# Atomic axial tensors from nuclear velocity and from a magnetic field

The atomic axial tensor gives the magnetic dipole moment of a molecule per unit velocity of one of its nuclei. We first derive it for moving nuclei in zero field. We then show that its electronic part is an overlap of two derivatives of a stationary state, one taken with respect to a nuclear position and one with respect to a magnetic field. The dependence on the origin and a rotational sum rule follow, and a model of H₂O illustrates all three results.

## 1. Premises and conventions

1. The nuclei are classical point charges $Z_\lambda e$ on prescribed paths $\mathbf R_\lambda(t)$. The electrons have charge $-e$ and mass $m_e$. Units are SI, and spin is left out of both the Hamiltonian and the magnetic moment.
2. The electronic Hamiltonian $H(R)$ is the nonrelativistic kinetic energy plus a real, local potential. This potential is unchanged when all electrons and nuclei are translated or rotated together.
3. The electronic state $\psi_0$, of energy $E_0$, is normalized, nondegenerate, smooth in $R$ and separated from all other states by a gap. Because $H$ is real, we choose $\psi_0$ real.
4. The motion is slow. If a path is traversed in a time $T$, velocities scale as $1/T$ and are kept. Accelerations and products of velocities scale as $1/T^2$ and are dropped.

The index $a=(\lambda,\alpha)$ labels Cartesian component $\alpha$ of nucleus $\lambda$, and $\partial_a=\partial/\partial R_a$. Repeated Cartesian indices are summed, and $\epsilon_{\alpha\beta\gamma}$ is the Levi-Civita symbol. Brackets denote integration over the electrons.

The electronic electric and magnetic dipole operators are

$$\hat{\boldsymbol\mu}=-e\sum_i\mathbf r_i,\qquad \hat{\mathbf m}=-\frac{e}{2m_e}\mathbf L,\qquad \mathbf L=\sum_i\mathbf r_i\times\mathbf p_i .$$

Adding the nuclei gives the total moments

$$\boldsymbol\mu=\langle\hat{\boldsymbol\mu}\rangle+e\sum_\lambda Z_\lambda\mathbf R_\lambda,\qquad \mathbf m=\langle\hat{\mathbf m}\rangle+\frac e2\sum_\lambda Z_\lambda\,\mathbf R_\lambda\times\dot{\mathbf R}_\lambda . \tag{1}$$

The **atomic polar tensor** $P$ and the **atomic axial tensor** $A$ are defined by

$$P_{a\beta}=\frac{\partial\mu_\beta}{\partial R_a},\qquad A_{a\beta}=\frac{\partial m_\beta}{\partial\dot R_a}.$$

Since $\mathbf p=-i\hbar\nabla$, the operator $\hat{\mathbf m}$ is both Hermitian and purely imaginary. Its expectation value in a real state must therefore be both real and imaginary, so it is zero. The Born–Oppenheimer state $\psi_0$ carries no electronic magnetic moment, and we need its correction of first order in the velocities.

All corrections below are written with the reduced resolvent

$$G=\sum_{n\ne0}\frac{|\psi_n\rangle\langle\psi_n|}{E_n-E_0},\qquad (H-E_0)\,G=1-|\psi_0\rangle\langle\psi_0| , \tag{2}$$

where the sum includes any continuum. It inverts $H-E_0$ on functions orthogonal to $\psi_0$. The gap makes $G$ bounded, and it is real and Hermitian because $H$ is.

## 2. The velocity route

Along the nuclear path, $\psi_0$ changes at the rate

$$\dot\psi_0=\sum_a\dot R_a\,\partial_a\psi_0 .$$

Differentiating $\langle\psi_0|\psi_0\rangle=1$ for a real function gives $\langle\psi_0|\partial_a\psi_0\rangle=0$. Thus $\dot\psi_0$ is orthogonal to $\psi_0$.

We solve the time-dependent Schrödinger equation $i\hbar\,\partial_t\Psi=H\Psi$ with

$$\Psi=\exp\!\left(-\frac i\hbar\int^tE_0\,dt'\right)(\psi_0+\chi),$$

where $\chi$ is of first order in the velocities. Normalization allows a component of $\chi$ along $\psi_0$ if its coefficient is imaginary. Such a component is an overall phase, so we set it to zero. Substitution gives

$$i\hbar\,(\dot\psi_0+\dot\chi)=(H-E_0)\,\chi .$$

The term $\dot\chi$ consists of accelerations and products of velocities, and premise 4 removes it. Because $\dot\psi_0$ is orthogonal to $\psi_0$, Eq. (2) solves what remains:

$$\chi=i\hbar\,G\dot\psi_0=i\hbar\sum_a\dot R_a\,G\,\partial_a\psi_0 . \tag{3}$$

The function $\psi_0+\chi$ is the **complete adiabatic state** to first order. Its correction is purely imaginary. It mixes in each excited state in proportion to the non-adiabatic coupling $\langle\psi_n|\partial_a\psi_0\rangle$ divided by the excitation energy.

To first order, the electronic moment is the cross term

$$\langle\hat m_\beta\rangle=2\,\mathrm{Re}\,\langle\psi_0|\hat m_\beta|\chi\rangle . \tag{4}$$

Both $\hat m_\beta$ and $\chi$ are imaginary, so the bracket is already real. Inserting Eq. (3) and differentiating with respect to $\dot R_a$ gives

$$A^{\rm el}_{a\beta}=2i\hbar\,\langle\psi_0|\hat m_\beta\,G|\partial_a\psi_0\rangle . \tag{5}$$

## 3. The field route and the equivalence

Now hold the nuclei fixed and apply a uniform field $\mathbf B$ with vector potential $\tfrac12\mathbf B\times\mathbf r$. This places the gauge origin at the point about which $\mathbf m$ is defined. Replacing each $\mathbf p_i$ by $\mathbf p_i+\tfrac e2\mathbf B\times\mathbf r_i$ gives

$$H(\mathbf B)=H-\mathbf B\cdot\hat{\mathbf m}+O(B^2).$$

The energy has no term linear in $\mathbf B$, because $\langle\psi_0|\hat{\mathbf m}|\psi_0\rangle=0$. Differentiating the eigenvalue equation at zero field therefore yields

$$(H-E_0)\frac{\partial\psi_0}{\partial B_\beta}=\hat m_\beta\psi_0,\qquad \frac{\partial\psi_0}{\partial B_\beta}=G\,\hat m_\beta\psi_0 . \tag{6}$$

The phase is again chosen to make the correction orthogonal to $\psi_0$. This derivative is purely imaginary.

The right side of Eq. (5) is real, so it equals its own complex conjugate. Conjugation changes the sign of $i$ and reverses the order of the Hermitian operators:

$$A^{\rm el}_{a\beta}=-2i\hbar\,\langle\partial_a\psi_0|G\,\hat m_\beta|\psi_0\rangle .$$

The ket $G\hat m_\beta\psi_0$ is the field derivative of Eq. (6). Hence

$$\boxed{A^{\rm el}_{a\beta}=-2i\hbar\,I_{a\beta}=2\hbar\,\mathrm{Im}\,I_{a\beta},\qquad I_{a\beta}=\left\langle\frac{\partial\psi_0}{\partial R_a}\middle|\frac{\partial\psi_0}{\partial B_\beta}\right\rangle_{\mathbf B=0}} \tag{7}$$

The overlap $I_{a\beta}$ is the **Stephens form** of the electronic axial tensor. Adding a multiple of $\psi_0$ to the field derivative leaves it unchanged, since $\partial_a\psi_0$ is orthogonal to $\psi_0$.

The equivalence is a reciprocity relation: $G$ may act on either factor of one matrix element. The velocity route applies $G$ to $\partial_a\psi_0$, once for each nuclear coordinate. The field route applies it to $\hat m_\beta\psi_0$, three times whatever the number of nuclei.

Including the nuclear term of Eq. (1) gives the total tensor

$$A_{\lambda\alpha,\beta}=-2i\hbar\,M_{\lambda\alpha,\beta},\qquad M_{\lambda\alpha,\beta}=I_{\lambda\alpha,\beta}+\frac{iZ_\lambda e}{4\hbar}\,\epsilon_{\alpha\beta\gamma}R_{\lambda\gamma}. \tag{8}$$

Here $M$ is the same tensor in the imaginary Stephens normalization. We continue with the real tensor $A$.

## 4. Shifting the origin

Move the origin to a fixed point $\mathbf D$, so that $\mathbf r_i$ becomes $\mathbf r_i-\mathbf D$. The moment operator becomes

$$\hat{\mathbf m}(\mathbf D)=\hat{\mathbf m}-\tfrac12\,\mathbf D\times\hat{\mathbf j},\qquad \hat{\mathbf j}=-\frac e{m_e}\sum_i\mathbf p_i=\frac i\hbar[H,\hat{\boldsymbol\mu}] .$$

The commutator form holds because a local potential commutes with the positions.

Like $\hat{\mathbf m}$, the operator $\hat{\mathbf j}$ is imaginary and Hermitian, so its expectation value is a cross term as in Eq. (4). We use $\langle\psi_0|[H,\hat{\boldsymbol\mu}]=-\langle\psi_0|\hat{\boldsymbol\mu}(H-E_0)$, followed by Eqs. (3) and (2):

$$\langle\hat{\mathbf j}\rangle=2\langle\psi_0|\hat{\boldsymbol\mu}\,(H-E_0)\,G|\dot\psi_0\rangle=2\langle\psi_0|\hat{\boldsymbol\mu}|\dot\psi_0\rangle=\frac{d}{dt}\langle\psi_0|\hat{\boldsymbol\mu}|\psi_0\rangle .$$

The integrated electronic current in the complete adiabatic state thus equals the rate of change of the Born–Oppenheimer electronic dipole. The nuclear moment in Eq. (1) shifts by $-\tfrac12\mathbf D\times e\sum_\lambda Z_\lambda\dot{\mathbf R}_\lambda$, which has the same form. Together they give

$$\mathbf m(\mathbf D)=\mathbf m-\tfrac12\,\mathbf D\times\dot{\boldsymbol\mu}. \tag{9}$$

Since $\dot\mu_\delta=\sum_aP_{a\delta}\dot R_a$, differentiation with respect to $\dot R_a$ gives

$$\boxed{A_{a\beta}(\mathbf D)=A_{a\beta}-\tfrac12\,\epsilon_{\beta\gamma\delta}\,D_\gamma\,P_{a\delta}} \tag{10}$$

The polar tensor sets the origin shift. Section 3 holds for any origin, so the overlap form obeys the same law when its gauge origin is moved to $\mathbf D$. The shift in Eq. (9) is perpendicular to $\dot{\boldsymbol\mu}$, which makes the product $\dot{\boldsymbol\mu}\cdot\mathbf m$ independent of the origin.

## 5. The rotational sum rule

Take a nonlinear molecule, with the origin at the nuclear centre of mass and the axes along the principal axes. Let it rotate rigidly, $\dot{\mathbf R}_\lambda=\boldsymbol\omega\times\mathbf R_\lambda$. By the definition of $A$,

$$\frac{\partial m_\beta}{\partial\omega_\gamma}=\sum_\lambda\epsilon_{\alpha\gamma\delta}\,R_{\lambda\delta}\,A_{\lambda\alpha,\beta}. \tag{11}$$

We now evaluate the left side directly. By premises 2 and 3, rotating electrons and nuclei together multiplies $\psi_0$ by a phase factor. That factor is real, continuous in the angle and equal to 1 at zero angle, so it stays 1. For an infinitesimal rotation this means

$$\sum_\lambda(\boldsymbol\omega\times\mathbf R_\lambda)\cdot\nabla_\lambda\psi_0+\sum_i(\boldsymbol\omega\times\mathbf r_i)\cdot\nabla_i\psi_0=0 .$$

The first sum is $\dot\psi_0$ and the second is $(i/\hbar)\,\boldsymbol\omega\cdot\mathbf L\,\psi_0$. Equation (3) then gives $\chi=G\,\boldsymbol\omega\cdot\mathbf L\,\psi_0$. Inserting this in Eq. (4) and adding the nuclear moment yields

$$\frac{\partial m_\beta}{\partial\omega_\gamma}=\frac e2\sum_\lambda Z_\lambda\left(R_\lambda^2\delta_{\beta\gamma}-R_{\lambda\beta}R_{\lambda\gamma}\right)-\frac e{m_e}\langle\psi_0|L_\beta GL_\gamma|\psi_0\rangle .$$

The **rotational g tensor** is defined by $m_\beta=(\mu_N/\hbar)\,g_{\beta\gamma}J_\gamma$. Here $\mu_N=e\hbar/2m_p$ is the nuclear magneton and $m_p$ the proton mass. We take the rotational angular momentum as $J_\gamma=\Theta_\gamma\omega_\gamma$, with $\Theta_\gamma$ the principal moments of inertia of the nuclei and no sum over $\gamma$ here or in the next two equations. Then

$$g_{\beta\gamma}=\frac{m_p}{\Theta_\gamma}\left[\sum_\lambda Z_\lambda\left(R_\lambda^2\delta_{\beta\gamma}-R_{\lambda\beta}R_{\lambda\gamma}\right)-\frac2{m_e}\langle\psi_0|L_\beta GL_\gamma|\psi_0\rangle\right]. \tag{12}$$

Equation (11) expresses the same quantity through the axial tensors:

$$\boxed{g_{\beta\gamma}=\frac{2m_p}{e\,\Theta_\gamma}\sum_\lambda\epsilon_{\alpha\gamma\delta}\,R_{\lambda\delta}\,A_{\lambda\alpha,\beta}} \tag{13}$$

Equations (7), (10) and (13) hold under premises 1 to 4.

## 6. Illustration: bend and stretches of a model H₂O

### The model

Place the nuclei in the $xy$ plane with the centre of mass at the origin. Oxygen has $Z=8$ and mass $m_{\rm O}$ = 16 amu. Each hydrogen, labelled $\pm$, has $Z=1$ and mass $m_{\rm H}$ = 1 amu. Assume a bond length $b$ = 100 pm and a bond angle $2\theta$ = 105°. The geometry is

$$\mathbf n_\pm=(\pm\sin\theta,\cos\theta,0),\qquad \mathbf R_\pm=\mathbf R_{\rm O}+b\,\mathbf n_\pm,\qquad \mathbf R_{\rm O}=(0,y_{\rm O},0),$$

with $y_{\rm O}=-2m_{\rm H}b\cos\theta/(m_{\rm O}+2m_{\rm H})$.

Treat the ten electrons as independent and distinguishable, each in the ground state of its own harmonic well. Six wells are isotropic and centred on oxygen. Each bond carries two wells centred at

$$\mathbf c_\pm=\mathbf R_{\rm O}+f\,(\mathbf R_\pm-\mathbf R_{\rm O}),$$

with frequency $\Omega_\parallel$ along the instantaneous bond and $\Omega_\perp$ across it. Assume $f$ = 0.35, $\hbar\Omega_\parallel$ = 15 eV and $\hbar\Omega_\perp$ = 25 eV. This model satisfies premises 2 and 3, and all numbers below belong to it.

### One electron by both routes

For motion in the plane, the reflection $z\to-z$ makes $m_x$ and $m_y$ vanish. Measure $\xi$ along $\mathbf n$ and $\eta$ along $\hat{\mathbf z}\times\mathbf n$, both from the centre $\mathbf c$ of the well. The in-plane factor of the state is

$$\psi_0\propto\exp\!\left[-\frac{m_e}{2\hbar}\left(\Omega_\parallel\xi^2+\Omega_\perp\eta^2\right)\right].$$

Let the centre move with velocity $\mathbf w=\dot{\mathbf c}$ while the bond turns at the rate $\dot\phi=(\mathbf n\times\dot{\mathbf n})_z$. With $\Delta=\Omega_\perp-\Omega_\parallel$, differentiation gives

$$\dot\psi_0=\frac{m_e}\hbar\left(\Omega_\parallel w_\xi\,\xi+\Omega_\perp w_\eta\,\eta+\Delta\,\dot\phi\,\xi\eta\right)\psi_0,$$

$$L_z\psi_0=im_e\left(\Omega_\perp c_\xi\,\eta-\Omega_\parallel c_\eta\,\xi+\Delta\,\xi\eta\right)\psi_0 .$$

The functions $\xi\psi_0$, $\eta\psi_0$ and $\xi\eta\psi_0$ are oscillator eigenstates with excitation energies $\hbar\Omega_\parallel$, $\hbar\Omega_\perp$ and $\hbar(\Omega_\parallel+\Omega_\perp)$. The resolvent divides each by its energy. With $\kappa=\Delta/(\Omega_\parallel+\Omega_\perp)$, Eqs. (3) and (6) become

$$\chi=\frac{im_e}\hbar\left(w_\xi\,\xi+w_\eta\,\eta+\kappa\,\dot\phi\,\xi\eta\right)\psi_0,\qquad \frac{\partial\psi_0}{\partial B_z}=-\frac{ie}{2\hbar}\left(c_\xi\,\eta-c_\eta\,\xi+\kappa\,\xi\eta\right)\psi_0 .$$

The Gaussian averages are $\langle\xi^2\rangle=\hbar/(2m_e\Omega_\parallel)$ and $\langle\eta^2\rangle=\hbar/(2m_e\Omega_\perp)$, and odd powers average to zero. The velocity route, $2\,\mathrm{Re}\langle\psi_0|\hat m_z|\chi\rangle$, and the field route, $2\hbar\,\mathrm{Im}\langle\dot\psi_0|\partial\psi_0/\partial B_z\rangle$, then both give

$$\langle\hat m_z\rangle=-\frac e2\left[(\mathbf c\times\dot{\mathbf c})_z+\Lambda\dot\phi\right],\qquad \Lambda=\frac{\hbar\,\Delta^2}{2m_e\Omega_\parallel\Omega_\perp(\Omega_\parallel+\Omega_\perp)} .$$

The first term is the moment of a point charge riding on the centre. The second comes from turning an anisotropic cloud. For a bond well $\Lambda$ = 254 pm², and for an isotropic well $\Lambda=0$.

### The whole molecule

Summing over the nuclei and the ten electrons gives

$$m_z=\frac e2\left\{2(\mathbf R_{\rm O}\times\dot{\mathbf R}_{\rm O})_z+\sum_\pm\left[(\mathbf R_\pm\times\dot{\mathbf R}_\pm)_z-2(\mathbf c_\pm\times\dot{\mathbf c}_\pm)_z-2\Lambda\dot\phi_\pm\right]\right\},$$

$$\boldsymbol\mu=e\,(1-2f)\sum_\pm(\mathbf R_\pm-\mathbf R_{\rm O}).$$

The coefficients of the nuclear velocities in $m_z$ are the axial tensor elements:

| Nucleus $\lambda$ | $A_{\lambda x,z}/e$ (pm) | $A_{\lambda y,z}/e$ (pm) |
|---|---|---|
| O | 22.6 | 0 |
| H₊ | −20.4 | 27.9 |
| H₋ | −20.4 | −27.9 |

Define three motions by starting with oxygen at rest and giving the hydrogens these velocities, each of magnitude $v$:

- symmetric stretch: $v\,\mathbf n_\pm$;
- bend: $v\,(\pm\cos\theta,-\sin\theta,0)$;
- antisymmetric stretch: $\pm v\,\mathbf n_\pm$.

To each we add the translation and rigid rotation that cancel the nuclear momentum and angular momentum. The added rotation is $\omega_z=2m_{\rm H}y_{\rm O}v\sin\theta/\Theta_z$ for the antisymmetric stretch and zero for the other two. Contracting the tensors with the resulting velocities, and applying Eq. (9) with $\mathbf D$ at the position of H₊, gives:

| Motion | $\dot\mu_x/(ev)$ | $\dot\mu_y/(ev)$ | $m_z/(ev)$ about the centre of mass (pm) | $m_z/(ev)$ about $\mathbf D$ (pm) |
|---|---|---|---|---|
| Symmetric stretch | 0 | 0.365 | 0 | −14.5 |
| Bend | 0 | −0.476 | 0 | 18.9 |
| Antisymmetric stretch | 0.496 | 0 | −0.583 | 12.8 |

In the symmetric stretch and the bend, the moments of the two bonds cancel about the centre of mass. Their moments about $\mathbf D$ therefore come entirely from the polar tensor. The antisymmetric stretch has a moment about the centre of mass even though the nuclei carry no angular momentum. In all three motions $\dot{\boldsymbol\mu}$ lies in the plane and $\mathbf m$ has no in-plane component, so $\dot{\boldsymbol\mu}\cdot\mathbf m=0$, and by Section 4 this holds for every origin.

Finally, consider rotation about $z$, for which $\Theta_z$ = 1.92 amu Å². The expression for $L_z\psi_0$ gives $(2/m_e)\langle L_zGL_z\rangle=c^2+\Lambda$ for each electron. Equation (12) then has a nuclear part of 0.988 and an electronic part of -0.274, for a total $g_{zz}$ = 0.714. The sum rule, Eq. (13), uses the tabulated axial tensors instead:

$$g_{zz}=\frac{2m_p}{e\,\Theta_z}\sum_\lambda\left(R_{\lambda x}A_{\lambda y,z}-R_{\lambda y}A_{\lambda x,z}\right).$$

It gives the same value, $g_{zz}$ = 0.714.

The plot below shows $g_{zz}$ from Eq. (12) and its two parts as the bond wells move from oxygen ($f=0$) to the hydrogens ($f=1$), with the nuclear geometry, $\Omega_\parallel$ and $\Omega_\perp$ held fixed; the marker is the sum-rule value at the assumed $f$ = 0.35. The nuclear part is constant, while the negative electronic part is quadratic in $f$ and grows in magnitude as the wells move away from the rotation axis. The two cancel at $f$ = 0.70, beyond which the electrons dominate and $g_{zz}$ is negative.

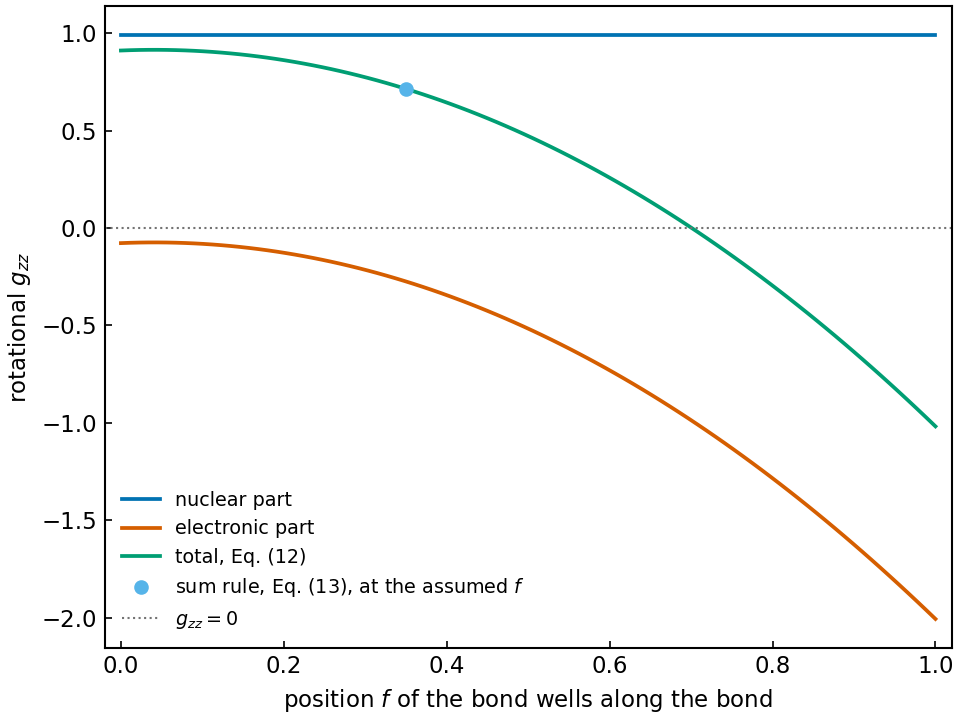

